\section{Optimal device counts on a hierarchy of meshes}

\subsection{Quantities and premises}

A transistor gate is divided into grains, and each grain carries a work function drawn at random. One complete draw, grain boundaries and work functions together, is a pattern $\omega$. The meshes are numbered $l=0,1,\dots,L$ from coarse to fine, with spacings $h_0>h_1>\dots>h_L$. Solving the discretised drift-diffusion equations for pattern $\omega$ on mesh $l$ gives a threshold voltage $P_l(\omega)$. The quantity sought is the mean $\mathrm{E}[P_L]$ over patterns.

Define the level differences
\begin{equation}
D_0=P_0,\qquad D_l=P_l-P_{l-1}\quad(l\ge 1).
\label{eq:diff}
\end{equation}
One sample of $D_l$ with $l\ge1$ takes one pattern and two solves, one on each of two neighbouring meshes. Write $V_l=\mathrm{Var}\,D_l$ for its variance, $C_l$ for its mean cost, and $N_l$ for the number of samples on level $l$.

Premises:
\begin{enumerate}
\item All patterns are drawn independently from one law, and each sample on each level has its own pattern.
\item $P_l$ is the same function of $\omega$ whether mesh $l$ serves as the finer or the coarser member of a pair.
\item $0<V_l<\infty$ and $0<C_l<\infty$ on every level.
\item The counts $N_l$ are fixed before the run.
\end{enumerate}

\subsection{The estimator and its mean}

With $\omega_{l,i}$ the $i$-th pattern on level $l$, take
\begin{equation}
Y=\sum_{l=0}^{L}\frac1{N_l}\sum_{i=1}^{N_l}D_l(\omega_{l,i}).
\label{eq:est}
\end{equation}
Each inner average has mean $\mathrm{E}[D_l]$. By premise 2 the sum of these means telescopes:
\begin{equation}
\mathrm{E}[Y]=\mathrm{E}[P_0]+\sum_{l=1}^{L}\bigl(\mathrm{E}[P_l]-\mathrm{E}[P_{l-1}]\bigr)=\mathrm{E}[P_L].
\label{eq:mean}
\end{equation}
The estimator is therefore unbiased for the finest-mesh mean, whatever the counts.

Let $m$ be the mean threshold voltage of the undiscretised model. Split $Y-m=(Y-\mathrm{E}[Y])+(\mathrm{E}[P_L]-m)$ and square. The second bracket is a constant and the first has mean zero, so the cross term averages to zero:
\begin{equation}
\mathrm{E}[(Y-m)^2]=\mathrm{Var}\,Y+(\mathrm{E}[P_L]-m)^2 .
\label{eq:mse}
\end{equation}
The last term is the squared mesh error. It contains no $N_l$, so the counts act through $\mathrm{Var}\,Y$ alone.

\subsection{Variance and cost as functions of the counts}

Put $\delta_{l,i}=D_l(\omega_{l,i})-\mathrm{E}[D_l]$. Then
\begin{equation}
Y-\mathrm{E}[Y]=\sum_l\frac1{N_l}\sum_i\delta_{l,i}.
\end{equation}
In the mean of the square, a product of two different deviations vanishes, because they are independent and each has mean zero. Level $l$ keeps $N_l$ squares, each with mean $V_l$ and weight $1/N_l^2$. Hence the sampling variance is
\begin{equation}
v\equiv\mathrm{Var}\,Y=\sum_{l=0}^{L}\frac{V_l}{N_l}.
\label{eq:var}
\end{equation}
By linearity of the mean, the expected total cost is
\begin{equation}
K=\sum_{l=0}^{L}N_lC_l .
\label{eq:cost}
\end{equation}

The shared pattern enters through $V_l$. For $l\ge1$,
\begin{equation}
V_l=\mathrm{Var}\,P_l+\mathrm{Var}\,P_{l-1}-2\,\mathrm{Cov}(P_l,P_{l-1}).
\label{eq:cov}
\end{equation}
Two separate patterns would make the covariance zero. Sharing the pattern thus lowers $V_l$ whenever the covariance is positive, with the same two solves.

\subsection{A lower bound on cost times variance}

The task is to minimise $K$ over real $N_l>0$ subject to $v\le\varepsilon^2$, where $\varepsilon$ is the allowed standard deviation of $Y$. Whole-number counts are treated afterwards. Abbreviate
\begin{equation}
s_l=\sqrt{V_lC_l},\qquad S=\sum_{l=0}^{L}s_l .
\label{eq:s}
\end{equation}
Multiply \eqref{eq:var} by \eqref{eq:cost}. Terms with equal indices give $V_lC_l=s_l^2$, and each pair $k<l$ gives two terms:
\begin{equation}
vK=\sum_l s_l^2+\sum_{k<l}\left(V_kC_l\frac{N_l}{N_k}+V_lC_k\frac{N_k}{N_l}\right).
\end{equation}
The square of $S$ is
\begin{equation}
S^2=\sum_l s_l^2+2\sum_{k<l}s_ks_l .
\end{equation}
Subtract. Since $s_ks_l=\sqrt{V_kC_l}\sqrt{V_lC_k}$, every pair completes a square:
\begin{equation}
vK-S^2=\sum_{k<l}\left(\sqrt{V_kC_l\frac{N_l}{N_k}}-\sqrt{V_lC_k\frac{N_k}{N_l}}\right)^2\ge0 .
\label{eq:identity}
\end{equation}
For any counts that satisfy $v\le\varepsilon^2$ it follows that
\begin{equation}
K\ge\frac{S^2}{v}\ge\frac{S^2}{\varepsilon^2}.
\label{eq:bound}
\end{equation}

\subsection{The counts that attain the bound}

Equality in \eqref{eq:bound} needs two things: every square in \eqref{eq:identity} vanishes, and $v=\varepsilon^2$.

A square vanishes exactly when $V_kC_lN_l^2=V_lC_kN_k^2$, that is, when
\begin{equation}
\frac{N_l}{\sqrt{V_l/C_l}}=\frac{N_k}{\sqrt{V_k/C_k}} .
\end{equation}
All levels therefore share one factor $\lambda$, with $N_l=\lambda\sqrt{V_l/C_l}$. Insert this in \eqref{eq:var}:
\begin{equation}
v=\frac1\lambda\sum_l V_l\sqrt{\frac{C_l}{V_l}}=\frac{S}{\lambda}.
\end{equation}
The condition $v=\varepsilon^2$ fixes $\lambda=S/\varepsilon^2$. The optimal counts are
\begin{equation}
\boxed{\,N_l^*=\frac1{\varepsilon^{2}}\sqrt{\frac{V_l}{C_l}}\;\sum_{k=0}^{L}\sqrt{V_kC_k}\,}
\label{eq:N}
\end{equation}
and their cost is $\sum_lC_l\lambda\sqrt{V_l/C_l}=\lambda S$, so
\begin{equation}
\boxed{\,K^*=\frac1{\varepsilon^{2}}\left(\sum_{k=0}^{L}\sqrt{V_kC_k}\right)^2\,}
\label{eq:K}
\end{equation}
By \eqref{eq:bound} this is the global minimum. Both equality conditions together determine every $N_l$, so the minimiser is unique.

\subsection{Shares and the fixed budget}

From \eqref{eq:N}, level $l$ contributes
\begin{equation}
\frac{V_l}{N_l^*}=\varepsilon^2p_l,\qquad C_lN_l^*=K^*p_l,\qquad p_l=\frac{s_l}{S}.
\label{eq:share}
\end{equation}
At the optimum each level's share of the variance equals its share of the cost.

The same inequality answers the reverse question. Let a budget $B$ be given and let $v$ be minimised subject to $K\le B$. Then \eqref{eq:identity} gives $v\ge S^2/K\ge S^2/B$. Equality again requires $N_l=\lambda\sqrt{V_l/C_l}$, now with $\lambda S=B$:
\begin{equation}
N_l=\frac{B}{S}\sqrt{\frac{V_l}{C_l}},\qquad v_{\min}=\frac{S^2}{B}.
\label{eq:budget}
\end{equation}

\subsection{Whole numbers of devices}

Round every count up, $M_l=\lceil N_l^*\rceil$. Since $M_l\ge N_l^*$, no term of \eqref{eq:var} grows, and $v\le\varepsilon^2$ still holds. Since $M_l<N_l^*+1$,
\begin{equation}
K^*\le\sum_lM_lC_l<K^*+\sum_lC_l .
\label{eq:round}
\end{equation}
Any whole-number plan that meets the variance target is also admissible in the real-valued problem, so it costs at least $K^*$. The rounded plan therefore exceeds the cheapest whole-number plan by less than one sample on each level.

\subsection{Planning with wrong variances}

Suppose the plan uses values $W_l>0$ in place of $V_l$. Put $r_l=\sqrt{W_l/V_l}$. The planned counts are
\begin{equation}
N_l=\mu\sqrt{\frac{W_l}{C_l}}=\mu r_l\sqrt{\frac{V_l}{C_l}}
\end{equation}
with a common factor $\mu$. Equations \eqref{eq:var} and \eqref{eq:cost} become
\begin{equation}
v=\frac1\mu\sum_l\frac{s_l}{r_l},\qquad K=\mu\sum_ls_lr_l .
\label{eq:wrong}
\end{equation}

First case: $\mu$ is taken from \eqref{eq:N} with the wrong values, $\mu=\varepsilon^{-2}\sum_ks_kr_k$. The variance reached is
\begin{equation}
v=\varepsilon^2\,\frac{\sum_ls_l/r_l}{\sum_ls_lr_l}.
\label{eq:miss}
\end{equation}

Second case: $\mu$ is adjusted until $v=\varepsilon^2$ holds with the true variances. Then $K=\varepsilon^{-2}(\sum_l s_l/r_l)(\sum_l s_lr_l)$. Divide by $K^*$, expand, and use $\sum_lp_l=1$:
\begin{equation}
\frac{K}{K^*}=1+\sum_{k<l}p_kp_l\,\frac{(r_k-r_l)^2}{r_kr_l}.
\label{eq:penalty}
\end{equation}
A factor common to all $W_l$ leaves this ratio at one. If a single level $j$ has $r_j=r$ and the others have $r_l=1$, the pairs containing $j$ remain, and
\begin{equation}
\frac{K}{K^*}=1+p_j(1-p_j)\frac{(1-r)^2}{r}.
\label{eq:onelevel}
\end{equation}

\subsection{Whether a mesh pays}

\textbf{A finer mesh.} Add level $L+1$ at fixed $\varepsilon$. The sum $S$ becomes $S+s_{L+1}$. By \eqref{eq:N} and \eqref{eq:K} every former count is multiplied by $1+s_{L+1}/S$ and the total cost by the square of that factor. The estimated mean changes from $\mathrm{E}[P_L]$ to $\mathrm{E}[P_{L+1}]$.

\textbf{The coarsest mesh.} Let $c_l$ be the cost of one solve on mesh $l$ and $\sigma_l$ the standard deviation of $P_l$. If drawing a pattern costs nothing, a hierarchy that starts at mesh 1 replaces $s_0+s_1$ in $S$ by $\sigma_1\sqrt{c_1}$ and keeps the other terms. Under this condition mesh 0 lowers the optimal cost exactly when
\begin{equation}
s_0+s_1<\sigma_1\sqrt{c_1}.
\label{eq:pays}
\end{equation}

\textbf{A bound on $\sigma_l$.} The covariance of two variables is at most the product of their standard deviations in magnitude (Cauchy--Schwarz). Hence the standard deviation of a sum is at most the sum of the standard deviations. Apply this to $P_0=P_l-D_1-\dots-D_l$:
\begin{equation}
\sigma_l\ge\sqrt{V_0}-\sum_{k=1}^{l}\sqrt{V_k}.
\label{eq:tri}
\end{equation}

\textbf{Direct sampling.} If every device is solved on mesh $L$ alone, the variance of the average is $\sigma_L^2/N$. The target needs $N\ge\sigma_L^2/\varepsilon^2$ and costs
\begin{equation}
K_{\mathrm{dir}}\ge\frac{c_L\sigma_L^2}{\varepsilon^2}.
\label{eq:direct}
\end{equation}
When the right side of \eqref{eq:tri} is positive, it can be inserted for $\sigma_L$. This bounds the direct cost from below by the level variances.

\subsection{Numerical illustration: a TiN-grain gate on three meshes}

Consider a model transistor whose TiN gate consists of grains with random work functions. The meshes have spacings 5 nm, 2.5 nm and 1.25 nm, so $L=2$. The target is $\varepsilon=$ 1 mV for the mean threshold voltage.

The standard deviations $\sqrt{V_0}=$ 30 mV, $\sqrt{V_1}=$ 6 mV and $\sqrt{V_2}=$ 2 mV are assumed. The cost of a solve is assumed proportional to $h_l^{-g}$ with assumed exponent $g=$ 3. The unit of cost is one solve on the coarsest mesh, and the model assigns no cost to drawing a pattern. All results below belong to this model.

The solve costs are $c_l=(h_0/h_l)^g$. A difference needs two solves, so
\begin{equation}
C_0=c_0,\qquad C_1=c_1+c_0,\qquad C_2=c_2+c_1 .
\end{equation}
Equations \eqref{eq:s}, \eqref{eq:share} and \eqref{eq:N}, followed by rounding up, give:

\begin{center}
\begin{tabular}{cccccccc}
$l$ & $h_l$ (nm) & $c_l$ & $C_l$ & $s_l$ (mV) & $p_l$ & $N_l^*$ & $M_l$\\
\hline
0 & 5 & 1 & 1 & 30.00 & 0.462 & 1949.1 & 1950\\
1 & 2.5 & 8 & 9 & 18.00 & 0.277 & 129.9 & 130\\
2 & 1.25 & 64 & 72 & 16.97 & 0.261 & 15.31 & 16
\end{tabular}
\end{center}

Here $s_l$ carries the unit mV because cost is a pure number. The sum is $S=$ 64.97 mV, and \eqref{eq:K} gives $K^*=$ 4221 coarse solves.

\textbf{Rounded plan.} The counts $M_l$ cost 4272 coarse solves. The excess over $K^*$ is 51, below the limit $\sum_lC_l=$ 82 from \eqref{eq:round}. The standard deviation reached is 0.994 mV, which meets the target.

\textbf{Comparison with direct sampling.} By \eqref{eq:tri}, $\sigma_2\ge$ 22 mV. Direct sampling on the finest mesh then needs at least 484 devices. By \eqref{eq:direct} its cost is at least 7.25 times that of the rounded plan.

\textbf{Value of the coarsest mesh.} The left side of \eqref{eq:pays} is 48.0 mV. By \eqref{eq:tri} the right side is at least 67.9 mV. The coarsest mesh therefore lowers the optimal cost.

\textbf{Price of the finest mesh.} Stopping at mesh 1 would leave $S=s_0+s_1$. Adding mesh 2 multiplies the counts on levels 0 and 1 by 1.35 and the total cost by 1.83.

\textbf{A wrong variance.} Let $V_1$ be entered at one quarter of its value, so $r_1=1/2$. With counts taken directly from \eqref{eq:N}, equation \eqref{eq:miss} gives a variance of 1.48 $\varepsilon^2$, and the target is missed. If all counts are then scaled by a common factor to restore $v=\varepsilon^2$, the cost is 1.10 $K^*$ by \eqref{eq:onelevel}.

Planning with a wrong $V_1$, by \eqref{eq:miss} and \eqref{eq:onelevel}, is plotted against the ratio $W_1/V_1$ of entered to true variance, with $\sqrt{V_0}=$ 30 mV, $\sqrt{V_1}=$ 6 mV, $\sqrt{V_2}=$ 2 mV and $g=$ 3 held fixed and the other two variances entered correctly. Counts used directly miss the variance target whenever $V_1$ is entered too low and more than meet it when $V_1$ is entered too high. Once the counts are rescaled to restore the target, the cost is lowest at the true variance and rises slowly on both sides.

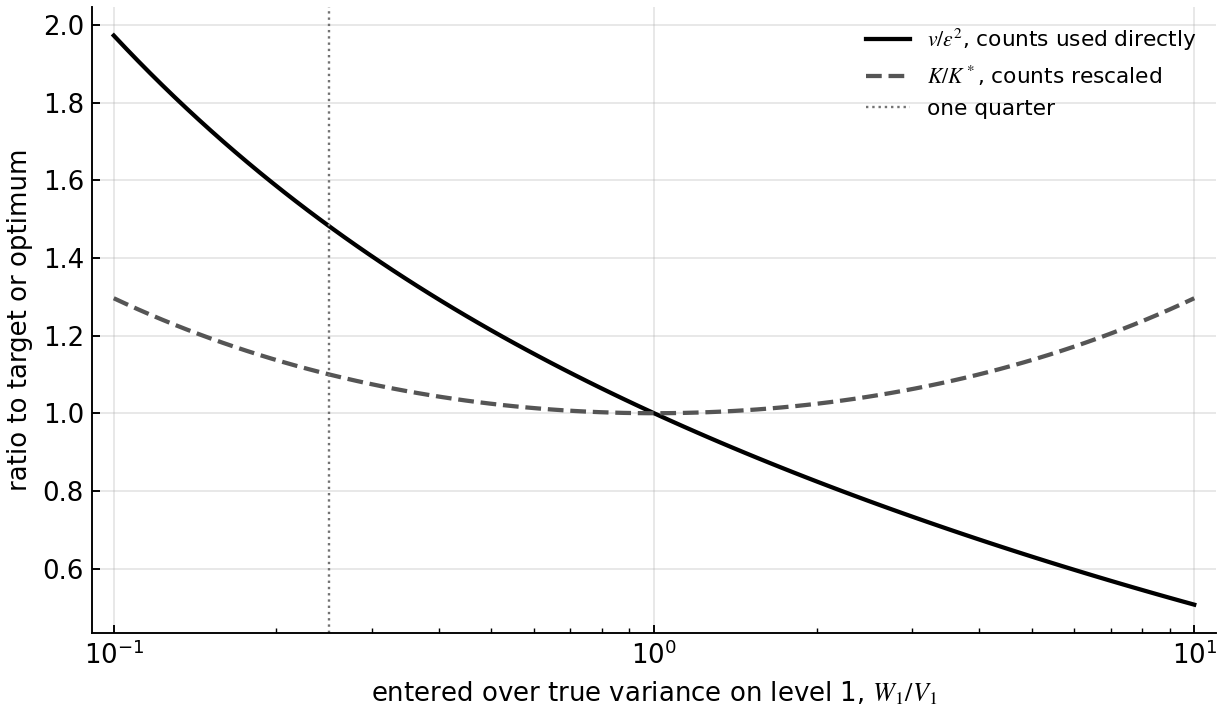

